I have three total correlation energies of a dimer of identical, non-interacting H₂ molecules, all obtained with symmetry-adapted orbitals. They are made for this exercise and rounded, so each is uncertain by at most η = 0.0005 mEh (millihartree):

CEPA(2): E₂ = -40.750 mEh
CEPA(3): E₃ = -40.244 mEh
unlabelled run: Eᵣ = -40.494 mEh

CEPA is the coupled electron pair approximation. The unlabelled run is one of CEPA(0) to CEPA(3), or configuration interaction with doubles (CID). I want the two parameters of the molecular model, its exact correlation energy and the identity of that run, with error bounds.

Model and conventions

I take N molecules with no integrals between them. Each has an occupied orbital g and a virtual orbital u of opposite parity. The configuration u² lies D > 0 above g² and couples to it through K = (gu|gu) > 0. The exact correlation energy per molecule is the lower eigenvalue of the matrix with rows (0, K) and (K, D).

The Hamiltonian conserves each molecule's electron number and parity. Among singles and doubles, therefore, only the N on-site doubles g² → u² connect to the reference Φ₀, and they do not couple to one another.

With occupied spatial orbitals i, j, k, virtual ones a, b and spin-summed excitation operators Ê, I write Ψ = (1 + T)Φ₀ with T = ½ Σ t(ij,ab) Ê_ai Ê_bj. In chemists' notation the pair energies are

e_ij = Σ_ab [2(ia|jb) − (ib|ja)] t(ij,ab), E = Σ_ij e_ij.

The pairs are ordered, so e_ij and e_ji count separately. Each method requires that (H − E_ref − s_ij)Ψ, where E_ref is the energy of Φ₀, have no component on the doubles out of pair ij. I define the shifts as

CEPA(0): s_ij = 0
CEPA(1): s_ij = ½ Σ_k (e_ik + e_jk)
CEPA(2): s_ij = e_ij
CEPA(3): s_ij = Σ_k (e_ik + e_jk) − e_ij
CID: s_ij = E.

Forward problem

I give every on-site double the amplitude t and put e = Kt, so E = Ne. Transforming both the g and the u orbitals with a unitary matrix U, with molecule labels A and B, gives

(ia|jb) = K Σ_A U*_Ai U_Aa U*_Aj U_Ab,
t(ij,ab) = t Σ_B U_Bi U*_Ba U_Bj U*_Bb.

The integral is symmetric in a and b, and the sums over a and b force A = B. This leaves

e_ij = e Σ_A |U_Ai|² |U_Aj|².

Bloch-type orbitals have |U_Ai|² = 1/N; the dimer's sum and difference orbitals are the case N = 2. Hence e_ij = e/N, and all pairs share one shift s = λe, with

λ = 0, 1, 1/N, 2 − 1/N, N

for CEPA(0), CEPA(1), CEPA(2), CEPA(3) and CID in turn.

A common shift is unchanged by orbital rotations, so I can return to local orbitals, where the equations read K + (D − λe)t = 0. Equal amplitudes are thus self-consistent, and I take the data to represent this solution. With x = −e > 0, each method obeys

x(D + λx) = K², (1)

so that

x = 2K²/(D + w), w = D + 2λx = √(D² + 4λK²).

At λ = 1, equation (1) is the molecule's secular equation. Since dx/dλ = −x²/w < 0, CEPA(1) is the only one of the five methods that is exact for N ≥ 2 in these orbitals: CEPA(2) overcorrelates and CEPA(3) undercorrelates.

In localised orbitals e_ij = eδ_ij, so CEPA(1), CEPA(2) and CEPA(3) all have s_ii = e and are exact. The difference between E₂ and E₃ therefore comes from delocalisation.

Inversion

For the dimer, x₂ = −E₂/2 belongs to λ = 1/2 and x₃ = −E₃/2 to λ = 3/2. Equation (1) is linear in D and K². With δ = x₂ − x₃ = 0.2530 mEh, its two instances give

D = (3x₃² − x₂²)/(2δ),
K² = x₂x₃(3x₃ − x₂)/(2δ).

Both are positive when x₃ < x₂ < √3 x₃, which the data satisfy. I find D = 1580.1 mEh and K = 180.01 mEh.

Errors in the parameters

Each x inferred directly from a datum is uncertain by at most ε = η/2. I work to first order and take the worst combination of signs. Differentiating (1) gives

w dx + x dD + x² dλ = d(K²). (2)

Applying this to the two labelled runs, whose λ is fixed and whose w values are w₂ and w₃, I get

dD = (w₃ dx₃ − w₂ dx₂)/δ,
d(K²) = (x₂w₃ dx₃ − x₃w₂ dx₂)/δ.

The bounds are

|dD| ≤ ε(w₂ + w₃)/δ = 3.2 mEh,
|dK| ≤ ε(x₂w₃ + x₃w₂)/(2Kδ) = 0.18 mEh.

Division by δ makes the relative bound on D 165 times that on x₂.

Errors in predictions

Substituting both differentials into (2) gives, for any method,

w dx + x² dλ = [(x − x₃)w₂ dx₂ + (x₂ − x)w₃ dx₃]/δ. (3)

At fixed λ = 1, x lies between x₃ and x₂, and (3) becomes dx = 0.488 dx₂ + 0.512 dx₃. The weights sum to about one, so the amplified errors of D and K cancel here. The model's exact dimer correlation energy is -40.4939 ± 0.0005 mEh.

For the unlabelled run, xᵣ = −Eᵣ/2, and (1) gives λᵣ = (K² − Dxᵣ)/xᵣ² = 0.9997. Since xᵣ also lies between x₃ and x₂, equation (3) with wᵣ = D + 2λᵣxᵣ yields

|dλᵣ| ≤ ε{wᵣ + [(xᵣ − x₃)w₂ + (x₂ − xᵣ)w₃]/δ}/xᵣ² = 0.0020.

Of the candidates 0, 1/2, 1, 3/2 and 2, only 1 lies within this bound, so the run is CEPA(1).

As N → ∞, CEPA(2) tends to CEPA(0), with x = K²/D, and CEPA(3) tends to λ = 2. With bounds from (3), the limits per molecule are

CEPA(1): x = 20.24693 ± 0.00025 mEh
CEPA(2): x = 20.50636 ± 0.00052 mEh
CEPA(3): x = 20.00007 ± 0.00048 mEh.

In this limit CEPA(2) overcorrelates the model by 1.28 % and CEPA(3) undercorrelates it by 1.22 %, while CEPA(1) keeps the exact value.

The number of molecules N, treated as continuous, is varied in the plot, which shows x from (1) for all five methods at fixed D = 1580.1 mEh and K = 180.01 mEh. CEPA(2) and CEPA(3) start from the exact value at N = 1 and move to opposite sides of it, towards their finite limits, whereas CID keeps losing correlation energy per molecule. Of the three data at N = 2, the outer two fix D and K, and the unlabelled run between them falls on the CEPA(1) line.

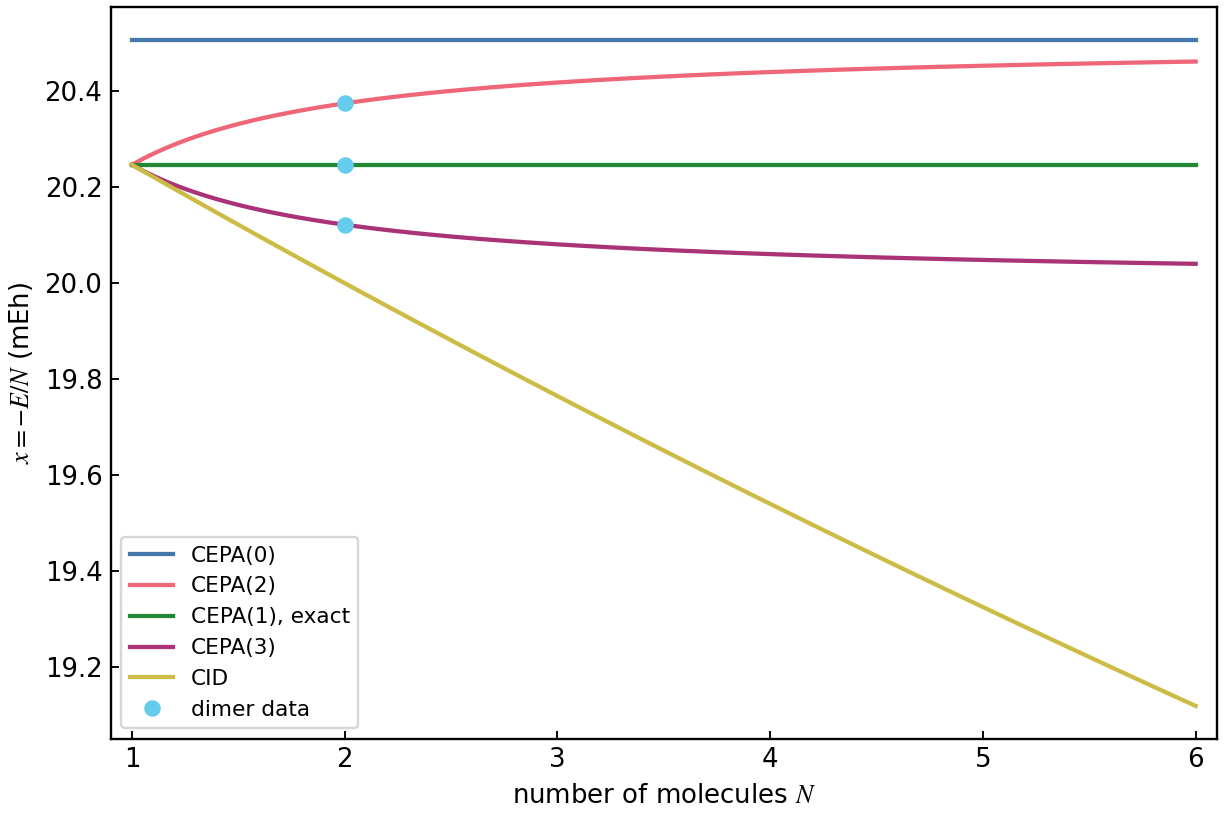

